# Inversion charge in the central half of a double-gate body: a wrong attempt and its repair

## Premises and common ground

The body is an undoped slab, $-t/2\le x\le t/2$, of permittivity $\varepsilon$, between two identical gates at the same voltage. The channel is long and carries no current. The fin is tall, so that the potential $\psi$ depends on $x$ alone. Electrons form a classical gas with Boltzmann statistics at temperature $T$; holes and fixed charge in the body are omitted. The elementary charge is $q>0$.

Let $\psi_0$ and $n_0$ be the potential and the electron density at the centre. With $u=q(\psi-\psi_0)/k_BT$, the Boltzmann law and Poisson's equation read

$$n=n_0e^{u},\qquad u''=\frac{q^2n}{\varepsilon k_BT},\qquad u(0)=u'(0)=0. \tag{1}$$

Put $\theta=2bx/t$ with $0<b<\pi/2$. The function $u=-2\ln\cos\theta$ has $u'=(4b/t)\tan\theta$ and $u''=(8b^2/t^2)\,e^u$. It solves (1) if $n_0$ is tied to $b$ as follows:

$$u=-2\ln\cos\theta,\qquad n_0=\frac{N_*b^2}{t},\qquad N_*\equiv\frac{8\varepsilon k_BT}{q^2t}. \tag{2}$$

The density at either surface, $n_s$, obeys $n_s/n_0=1/\cos^2b$.

Let $N$ be the number of electrons per unit area of the slab, both channels counted together. Gauss's law gives

$$N=\frac{\varepsilon k_BT}{q^2}\left[u'(t/2)-u'(-t/2)\right]=N_*\,b\tan b. \tag{3}$$

The product $b\tan b$ rises monotonically from 0 to infinity, so each $N$ fixes one $b$. Volume inversion is the limit $b\to0$, strong inversion the limit $b\to\pi/2$.

**Wanted:** the fraction $f=N_c/N$, where $N_c$ counts the electrons per unit area in $|x|\le t/4$.

**Setting:** a silicon fin with $t=40$ nm and $N=10^{13}$ cm⁻² at 300 K. The relative permittivity is 11.7 (compiled value, Ioffe Institute). Then $N_*$ = 3.34 × 10¹¹ cm⁻², and (3) becomes $b\tan b=29.9$, with root $b=1.520$. The centre density is $n_0$ = 1.93 × 10¹⁷ cm⁻³. All numbers below belong to this classical model.

## The attempt (wrong)

The wrong argument runs: charge is capacitance times voltage, so each slice holds charge in proportion to its potential. With a constant $K$,

$$dN=K\,u(x)\,dx. \qquad\text{(wrong)} \tag{W1}$$

Define

$$L(z)=-\int_0^z\ln\cos\theta\,d\theta .$$

With $dx=(t/2b)\,d\theta$, the integral of the potential over a centred slab of half-width $a$ is

$$\int_{-a}^{a}u\,dx=\frac{2t}{b}\,L\!\left(\frac{2ba}{t}\right). \tag{W2}$$

Take $a=t/4$ and $a=t/2$ and divide. The constant $K$ cancels:

$$f_{\rm w}=\frac{L(b/2)}{L(b)}. \qquad\text{(wrong)} \tag{W3}$$

For the fin, $L(b/2)=0.0779$ and $L(b)=0.887$. The wrong answer is $f_{\rm w}=0.0879$, or 8.79 × 10¹¹ electrons per cm² in the central half.

This fraction lies between 0 and 1/2, as it must for a density that rises towards the gates, so that check does not expose it.

## The symptom

**Volume inversion comes out wrong.** Throughout the body $1\le n/n_0\le1/\cos^2b$. As $b\to0$ the density becomes uniform, and half the thickness must hold half the charge. But $-\ln\cos\theta\to\theta^2/2$ gives $L(z)\to z^3/6$, so

$$f_{\rm w}\to\frac{(b/2)^3}{b^3}=\frac18\qquad\text{instead of}\qquad\frac12 .$$

Two further checks confirm the failure.

**Strong inversion comes out wrong.** In the central half $|\theta|<\pi/4$, hence $n<2n_0$. By (2), $n_0<\pi^2N_*/4t$. Multiplying the largest density by the width $t/2$ gives

$$N_c<\frac{\pi^2}{4}N_* . \tag{4}$$

Since $N$ diverges as $b\to\pi/2$, the fraction must go to zero. The logarithmic singularity of $u$ is integrable, however: $L(\pi/2)=(\pi/2)\ln2$. The attempt therefore tends to the nonzero value $L(\pi/4)/L(\pi/2)=0.0794$. For the fin, the bound (4) is 8.25 × 10¹¹ cm⁻², and the wrong answer already exceeds it.

**The answer depends on the zero of potential.** Replacing $u$ by $u+c$ in (W1) turns (W3) into

$$f_{\rm w}(c)=\frac{4L(b/2)+cb}{4L(b)+2cb}.$$

Measuring the potential from the surface means $c=2\ln\cos b$. The same fin in the same state then yields 0.600 in place of 0.0879. A ratio of electron numbers cannot depend on this choice.

## The faulty line

The fault is (W1): it integrates the potential where the density belongs. Equations (1) to (3) and the integral (W2) are sound, and (W3) inherits the error.

By (1), the weight of a slice is $e^u$. Equivalently, the charge in a slice is proportional to the curvature $u''$ of the potential, not to its value $u$. Both correct weights pass the last check: a shift by $c$ leaves $u''$ unchanged and multiplies $e^u$ by a constant that cancels in the ratio.

The series $e^u=1+u+u^2/2+\dots$ shows what (W1) loses.

- It drops the leading 1, which carries the whole charge in the limit of volume inversion. It thus assigns zero density to the centre plane, where the density is $n_0$.
- It drops the higher powers, which dominate near the surfaces in strong inversion. At the surface of the fin $u=5.96$, whereas $e^u=n_s/n_0=388$.

## The mended derivation

Replace (W1) by

$$dN=n(x)\,dx=\frac{n_0}{\cos^2\theta}\,dx .$$

The antiderivative of $1/\cos^2\theta$ is $\tan\theta$, so a centred slab of half-width $a$ holds

$$\int_{-a}^{a}n\,dx=\frac{n_0t}{b}\tan\frac{2ba}{t}=N_*\,b\tan\frac{2ba}{t}. \tag{5}$$

At $a=t/2$ this reproduces Gauss's law (3). At $a=t/4$ it gives

$$N_c=N_*\,b\tan\frac b2 . \tag{6}$$

Divide (6) by (3) and use $\tan b=2\tan(b/2)/[1-\tan^2(b/2)]$:

$$\boxed{\,f=\frac{\tan(b/2)}{\tan b}=\frac{1-\tan^2(b/2)}{2}\,} \tag{7}$$

Since $u'\propto\tan\theta$, this is also the ratio of fields $u'(t/4)/u'(t/2)$. Under the premises stated, (7) holds for all $0<b<\pi/2$.

Consequences:

- As $b\to0$, $\tan(b/2)\to0$ and $f\to1/2$: volume inversion.
- As $b\to\pi/2$, $\tan(b/2)\to1$ and $f\to0$: strong inversion.
- The fall is monotonic, because $df/db=-\tan(b/2)/[2\cos^2(b/2)]<0$.
- The central charge itself rises with $b$ and saturates at $\pi N_*/2$, within the bound (4). The fraction falls because the outer half goes on gaining charge, and $f\to\pi N_*/2N$ asymptotically.
- Through (3), $f$ depends on the single ratio $N/N_*$. At fixed $\varepsilon$ and $T$, bodies with equal $Nt$ have equal $f$, whatever their gate oxide.

## Size of the error

For the fin, $\tan(b/2)=0.9505$, and (7) gives

$$f=0.0483\qquad\text{against}\qquad f_{\rm w}=0.0879\ \text{(wrong)}.$$

The central half holds 4.83 × 10¹¹ electrons per cm², which is 92 % of its saturation value of 5.25 × 10¹¹ cm⁻². The attempt overstates this charge by a factor of 1.82. It places an excess of 3.96 × 10¹¹ electrons per cm² in the centre, or 4.0 % of the total charge.

The same fin at several sheet densities:

| $N$ (cm⁻²) | $b$ | $f$, from (7) | $f_{\rm w}$ (wrong) | $f_{\rm w}/f$ |
|---|---|---|---|---|
| 10¹⁰ | 0.172 | 0.496 | 0.125 | 0.251 |
| 10¹¹ | 0.521 | 0.464 | 0.122 | 0.263 |
| 10¹² | 1.19 | 0.270 | 0.108 | 0.400 |
| 10¹³ | 1.52 | 0.0483 | 0.0879 | 1.82 |

The attempt is too low in the first three rows and too high in the last. By continuity it meets the correct value at some density between the last two rows, so agreement at one density would not validate it. The ratio $f_{\rm w}/f$ tends to 1/4 in volume inversion and diverges in strong inversion, so no constant factor repairs (W3).

The comparison of (7) with (W3) is carried from the table to a continuous range of $N$ in the plot, at fixed $t=40$ nm and $T=300$ K. The correct fraction $f$ falls from 1/2 in volume inversion towards zero in strong inversion, while the wrong one only drifts from 1/8 towards 0.0794. The curves cross once, below the fin's density of 10¹³ cm⁻², and beyond that crossing the attempt overstates the central charge.

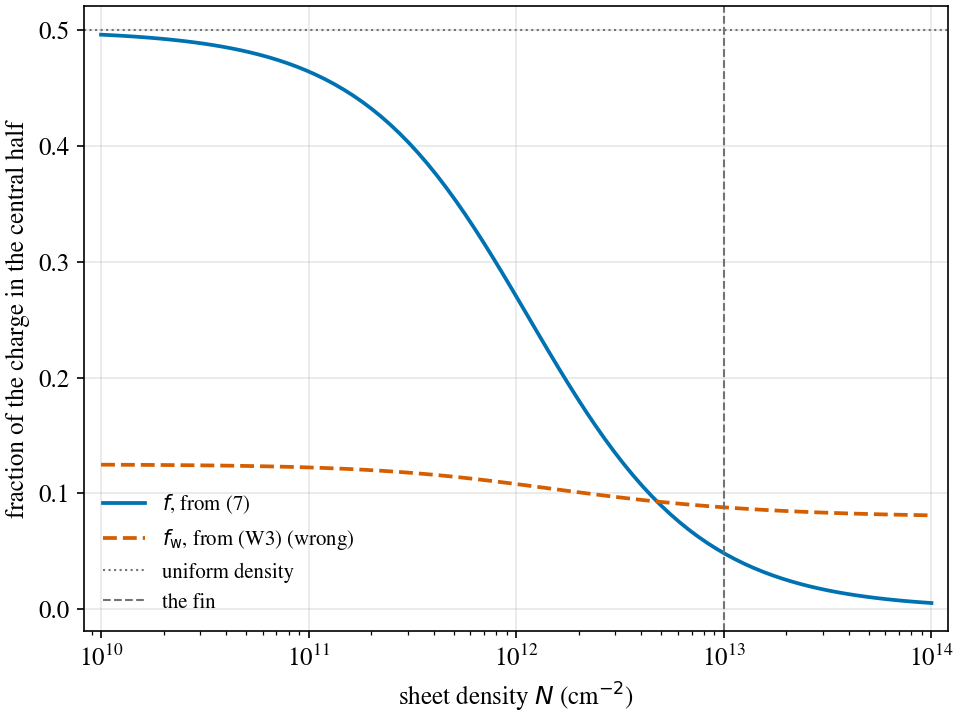

